\paragraph{Beside ``the result''.}
Oxygen removes a fluorocarbon film CF$_x$ from part of a chamber and sets its fluorine free as atoms. The steady density of these atoms in the gas is
\begin{equation}
n_F=\frac{x\,N R A_f}{S+\tfrac14\,g\,v\,A_w},\qquad v=\sqrt{\frac{8k_BT}{\pi m}} .
\label{result}
\end{equation}
Here $N$ is the number of carbon atoms per volume of film, $A_f$ the film area, $R>0$ the thickness removed per time, and $S$ the pumping speed. An atom that strikes the wall area $A_w$ is lost with probability $g\ll1$. The mass of a fluorine atom is $m$, and $v$ is its mean thermal speed at the gas temperature $T$.

\paragraph{Beside ``under these conditions''.}
The derivation uses six premises.
\begin{enumerate}
\item $N$, $x$ and $R$ are the same over the whole film area and thickness, and the removed layer leaves no fluorine behind.
\item All released fluorine enters the gas as atoms. None stays bound to carbon or oxygen.
\item The atom density $n$ is uniform in the chamber, up to the walls and the pump inlet.
\item Atoms are lost through the pump and on $A_w$. There is no loss in the gas volume and no net uptake by the film, whose surface is not part of $A_w$.
\item Gas and walls share the temperature $T$. Atoms approach a wall with a Maxwellian velocity distribution, and those that survive the impact leave with a Maxwellian distribution at the same $T$.
\item Fluorine lost on the wall does not return to the gas as atoms.
\end{enumerate}

\paragraph{Beside ``fluorine released''.}
The factor $x$ comes from counting atoms. Two overall reactions that satisfy premise 2 are
\begin{equation}
\mathrm{CF}_x+\mathrm{O}\rightarrow\mathrm{CO}+x\,\mathrm{F},\qquad
\mathrm{CF}_x+2\,\mathrm{O}\rightarrow\mathrm{CO_2}+x\,\mathrm{F}.
\end{equation}
Both release $x$ fluorine atoms per carbon atom, so the split between CO and CO$_2$ does not enter. The oxygen supply does not enter separately either, because $R$ is taken as given.

Let $h(t)$ be the remaining thickness, with $dh/dt=-R$. The film holds $N A_f h$ carbon atoms and $xN A_f h$ fluorine atoms. The release rate is the rate at which the second number falls:
\begin{equation}
P=-\frac{d}{dt}\left(xN A_f h\right)=xN R A_f .
\label{source}
\end{equation}

\paragraph{Beside ``carbon density''.}
The density $N$ counts carbon atoms, not all atoms of the film. If the density of all atoms is $N_{\rm tot}$, then $N_{\rm tot}=N+xN$, and
\begin{equation}
xN=\frac{x}{1+x}\,N_{\rm tot}.
\end{equation}
Putting $N_{\rm tot}$ in the place of $N$ would therefore raise the calculated source by the factor $1+x$.

\paragraph{Beside ``pumping speed''.}
$S$ is the volume of chamber gas, measured at chamber density and temperature, that the pump removes per time. During $dt$ it removes the volume $S\,dt$, which contains $nS\,dt$ fluorine atoms. The pump loss is thus $Sn$ atoms per time.

\paragraph{Beside ``one quarter''.}
Let $u$ be the velocity component towards the wall and $a=\sqrt{k_BT/m}$. Let $n_i$ be the density of the full Maxwellian whose half with $u>0$ describes the approaching atoms. The number of impacts per area and time is
\begin{equation}
J_i=n_i\int_0^\infty u\,\frac{e^{-u^2/2a^2}}{a\sqrt{2\pi}}\,du=\frac{n_i a}{\sqrt{2\pi}} .
\label{flux}
\end{equation}
The integral follows from $\int_0^\infty u\,e^{-u^2/2a^2}du=a^2$. The mean speed, in contrast, averages over all directions:
\begin{equation}
v=\frac{4\pi}{(2\pi a^2)^{3/2}}\int_0^\infty w^3e^{-w^2/2a^2}\,dw
=\frac{4\pi\cdot 2a^4}{(2\pi)^{3/2}a^3}=\frac{4a}{\sqrt{2\pi}} .
\label{speed}
\end{equation}
This equals $\sqrt{8k_BT/(\pi m)}$. Dividing (\ref{flux}) by (\ref{speed}) gives $J_i=n_iv/4$.

\paragraph{Beside ``small loss probability''.}
The density $n_i$ is not yet the density $n$ of the gas at the wall. Approaching atoms contribute half of a full Maxwellian, $n_i/2$. Of the atoms that strike, the fraction $1-g$ leaves again as atoms, with the same temperature, and contributes $(1-g)n_i/2$. Hence
\begin{equation}
n=\frac{n_i}{2}+\frac{(1-g)n_i}{2}=\left(1-\frac g2\right)n_i .
\label{density}
\end{equation}
The loss per area and time is $gJ_i$, which in terms of $n$ reads
\begin{equation}
J=\frac{g}{1-g/2}\,\frac{nv}{4}
=\left(g+\frac{g^2}{2}+\dots\right)\frac{nv}{4}.
\label{loss}
\end{equation}
Keeping the first order in $g$ and multiplying by $A_w$ gives a wall loss of $Kn$ atoms per time, with
\begin{equation}
K=\tfrac14\,g\,v\,A_w .
\end{equation}
$K$ has the dimension of volume per time. The wall acts on the atoms like a second pump of speed $K$, and for this reason $K$ and $S$ add.

\paragraph{Beside ``steady''.}
The receding film leaves room for gas, so the gas volume $V$ grows at the rate $B=RA_f$. The number of free atoms is $nV$, and its balance is
\begin{equation}
\frac{d(nV)}{dt}=P-(S+K)\,n .
\label{balance}
\end{equation}
For constant $n$ the left side is $nB$, not zero. Solving for $n$ gives
\begin{equation}
n=\frac{P}{S+K+B}.
\label{moving}
\end{equation}
Dropping $B$ gives $n_F=P/(S+K)$. With $P$ from (\ref{source}) this is the result (\ref{result}). Since $P=xNB$, the relative amount by which $n_F$ exceeds (\ref{moving}) is
\begin{equation}
\frac{B}{S+K}=\frac{n_F}{xN}.
\label{ratio}
\end{equation}
The neglected term is thus measured by the ratio of two fluorine densities, that in the gas and that in the film. The result requires this ratio to be small.

\paragraph{Beside ``after a short time''.}
Let removal begin at $t=0$ with no free fluorine in the chamber. With $B$ dropped and $V$ held constant, (\ref{balance}) becomes a linear equation:
\begin{equation}
V\frac{dn}{dt}=P-(S+K)n,\qquad
n(t)=n_F\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{V}{S+K}.
\label{time}
\end{equation}
Substitution confirms the solution, and $n(0)=0$. Holding $V$ constant needs no new condition: during $\tau$ the volume grows by the fraction $B\tau/V=B/(S+K)$, which is the ratio (\ref{ratio}) again. A film of initial thickness $h_0$ lasts for the time $h_0/R$. The steady density describes most of the removal if $\tau\ll h_0/R$. The chamber volume sets how soon the steady state is reached, but not its density.

\paragraph{Beside ``lost on the wall''.}
Let the wall join the lost atoms in pairs to F$_2$, which returns to the gas, is not split there, and is pumped at the same speed $S$. Each molecule uses two atoms, so the steady molecular density $n_2$ obeys
\begin{equation}
S n_2=\tfrac12 K n_F,\qquad n_2=\frac{K}{2S}\,n_F .
\label{molecules}
\end{equation}
Counted as atoms, the fluorine leaving through the pump is then
\begin{equation}
S n_F+2S n_2=(S+K)\,n_F=P .
\end{equation}
In this steady state, fluorine leaves the chamber through the pump at the full release rate $P$ whatever the value of $g$. The loss probability decides how the fluorine is divided between F and F$_2$.

\paragraph{Beside ``how well must $g$ be known''.}
Let $f=K/(S+K)$ be the fraction of released atoms that ends on the wall. Since $K$ is proportional to $g$, differentiating the result at fixed $P$ and $S$ gives
\begin{equation}
\frac{g}{n_F}\frac{\partial n_F}{\partial g}=-\frac{K}{S+K}=-f .
\label{sensitivity}
\end{equation}
A small relative error in $g$ thus reaches the density multiplied by $-f$. For $K\ll S$ the density tends to $P/S$, and $g$ drops out. For $K\gg S$ it tends to $4P/(g v A_w)$, and the pump drops out.

The same fraction measures the error of the first-order wall loss. Replacing $K$ by $K/(1-g/2)$, as (\ref{loss}) demands, gives a density $n_F'$ with
\begin{equation}
\frac{n_F}{n_F'}-1=\frac{K}{S+K}\left(\frac{1}{1-g/2}-1\right)=f\,\frac{g}{2-g}.
\label{correction}
\end{equation}

\paragraph{Beside ``an example''.}
A low-fluorine film with $x=$ 0.5 is removed at 400 K. The fluorine mass is 18.998 amu. The other inputs are assumed parameters of a model chamber:
\begin{itemize}
\item film: carbon density 50 nm$^{-3}$, area 0.1 m$^2$, initial thickness 200 nm, removal rate 2 nm/s;
\item chamber: volume 0.05 m$^3$, pumping speed 0.1 m$^3$/s, wall area 1 m$^2$, loss probability 0.001.
\end{itemize}
The film releases 5.00 × 10¹⁸ fluorine atoms per second. Their mean speed is 668 m/s, so the wall acts as a pump of speed $K=$ 0.167 m$^3$/s. The result (\ref{result}) then gives
\begin{equation}
n_F=\frac{P}{S+K},
\end{equation}
which is 1.87 × 10¹³ cm$^{-3}$, or a partial pressure $n_Fk_BT$ of 0.103 Pa.

The fraction of atoms lost on the wall is $f=$ 0.625. With the pairing described above, the F$_2$ density is 1.56 × 10¹³ cm$^{-3}$.

The three approximations can be checked with the same inputs. The density ratio (\ref{ratio}) is 7.49 × 10⁻¹⁰, below one millionth. The first-order wall loss raises the density by the fraction 3.13 × 10⁻⁴, from (\ref{correction}). The rise time $\tau$ is 0.187 s, less than a hundredth of the 100 s that the film lasts. For this model chamber the steady density therefore holds through most of the removal.

The plot below shows the steady density $n_F$ against the loss probability $g$, together with its two limits, for the release rate $P=$ 5.00 × 10¹⁸ s$^{-1}$, $S=$ 0.1 m$^3$/s, $A_w=$ 1 m$^2$ and $T=$ 400 K. The limits cross at $g=$ 5.99 × 10⁻⁴, where $K=S$ and the density is half of $P/S$. Well below this value the curve levels off and $g$ hardly matters; well above it the density falls as $1/g$.

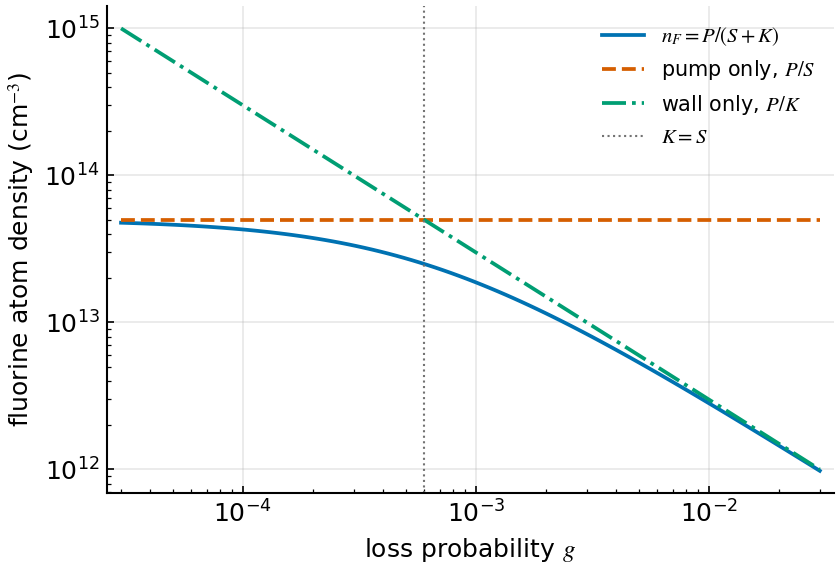

